# Net u̇ admixture of two levels sharing one energy parameter

**Setting.** In a muffin-tin sphere, an LAPW basis describes the radial function $v$ of a state at energy $E+\delta$ by $au+b\dot u$. Here $u$ is the normalized solution at the energy parameter $E$, and $\dot u$ is its energy derivative. Matching value and slope at the sphere boundary gives $b=\delta\langle u|v\rangle$ and $a=\langle u|v\rangle-\delta\langle\dot u|v\rangle$. With $N=\langle\dot u|\dot u\rangle$, expansion in $\delta$ yields

$$ab=\delta-2N\delta^3+O(\delta^4).$$

**Claim.** Let two levels a distance $d$ apart hold the charge shares $p$ (upper) and $1-p$ (lower), and put $E$ at their centre of gravity. The charge-weighted sum $S$ of $ab$, divided by the size $L$ of either linear contribution, is

$$\frac{S}{L}=2(2p-1)Nd^2+O(d^3).$$

**Proof.** The levels lie at $\delta=(1-p)d$ and $\delta=-pd$. Their linear contributions are $\pm p(1-p)d$, so they cancel and $L=p(1-p)d$. The cubic terms add up to

$$-2N\left[p(1-p)^3-(1-p)p^3\right]d^3=2N\,p(1-p)(2p-1)\,d^3 .$$

Division by $L$ gives the claim. ∎

For $p=3/4$ the prefactor is one, and the ratio is simply $Nd^2$. The two levels contribute to it very unequally. The lower one is three times as far from $E$ and holds a third of the charge, so its cubic term is $27/3=9$ times the upper one's, with opposite sign. The lower level alone contributes

$$-\tfrac{3}{16}d\left(1-\tfrac98Nd^2\right).$$

**Test.** The figure shows matched products $ab$ for s solutions in a model sphere with a parabolic well. The lower level is fixed at $-0.5$ hartree, where $N=2.85$ hartree$^{-2}$, and the upper one is moved away from it.

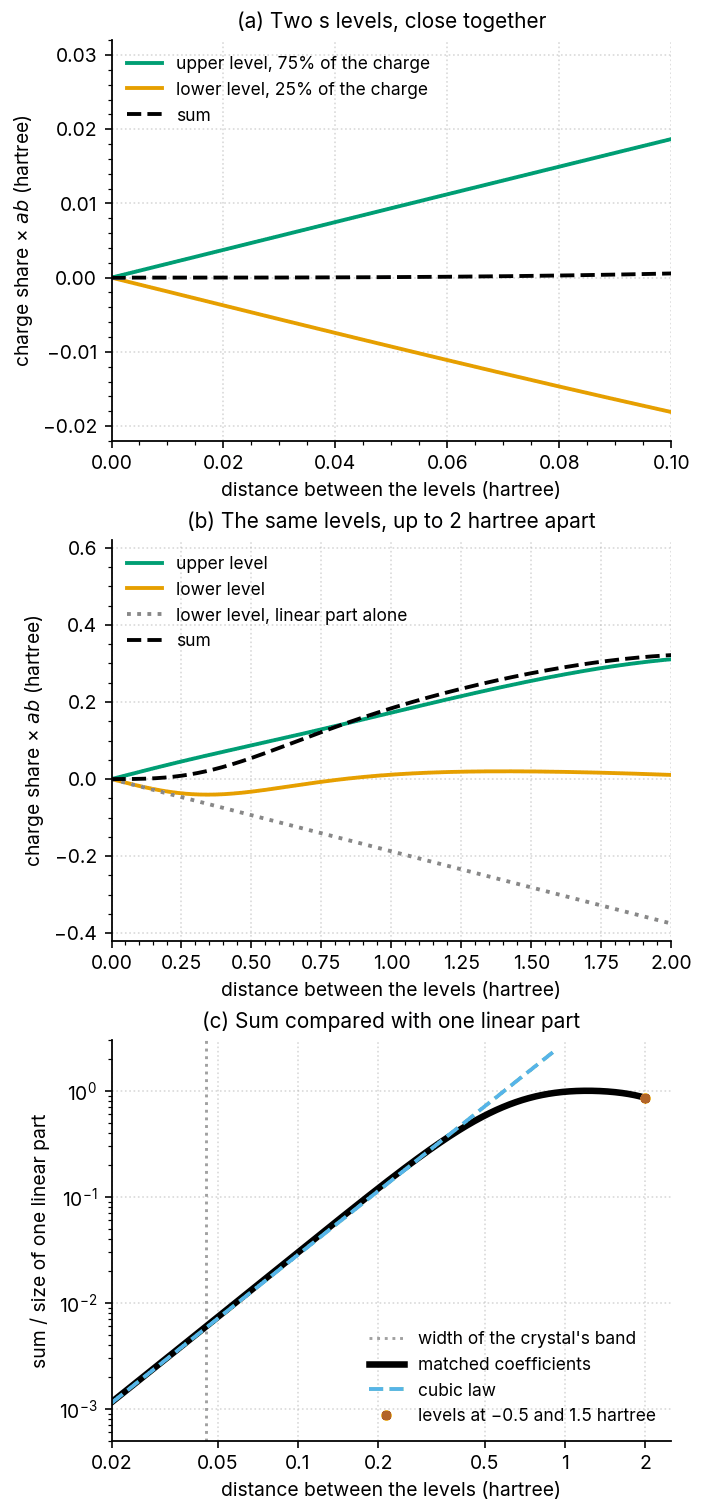

*The power.* In panel (c), the black curve should rise by two decades per decade of distance. Its height at 0.1 hartree, about $3\times10^{-2}$, gives $N\approx3$ hartree$^{-2}$, in agreement with the integral over $\dot u^2$.

*The culprit.* The expression for the lower level has its minimum at

$$d=\sqrt{\frac{8}{27N}}=0.32\ \text{hartree}.$$

The orange curve in panel (b) turns close to this distance, while the teal curve is still nearly straight. The cancellation is thus spoiled by the minority charge far from $E$.

*The limit.* The same expression returns to zero at $\sqrt{8/(9N)}=0.56$ hartree. The orange curve takes clearly longer, so the higher terms matter by then. Where it does cross zero, the sum meets the teal curve, and just beyond that distance both levels contribute with the same sign: nothing is left to cancel. The crossing of the black and blue curves in panel (c), near 0.3 hartree, is therefore no sign of convergence; the higher terms merely compensate there.

**The scale.** Setting $Nd^2$ to 0.01 and 0.1 divides the axis of panel (c):

- **Below about 0.06 hartree (1.6 eV)**, the residue $S$ is under roughly 1% of one linear part. The dotted vertical line, the occupied s-like band width of a simple cubic model crystal with this sphere, falls in this range. Read the black curve there: that is the fraction surviving for two levels separated by the whole band width.
- **Near 0.19 hartree (5 eV)**, it is about 10%. The contributions of the two levels still largely cancel in the sum, although each level keeps its own $\dot u$ admixture. The cubic term is no longer a detail.
- **From about 0.8 hartree on**, over the range drawn, the residue is comparable to a linear part. The flat top in panel (c) does not mean that the error has stopped growing, because the divisor grows with $d$; the dashed sum in panel (b) is still rising at 2 hartree.

The last range is that of semicore and valence states of the same angular momentum, which need radial functions at separate energies, for instance through a local orbital.

These percentages hold for coefficients fixed by matching. The secular equation of an actual LAPW calculation determines them variationally and can leave a remainder of second order in the distance from $E$, which this test does not measure.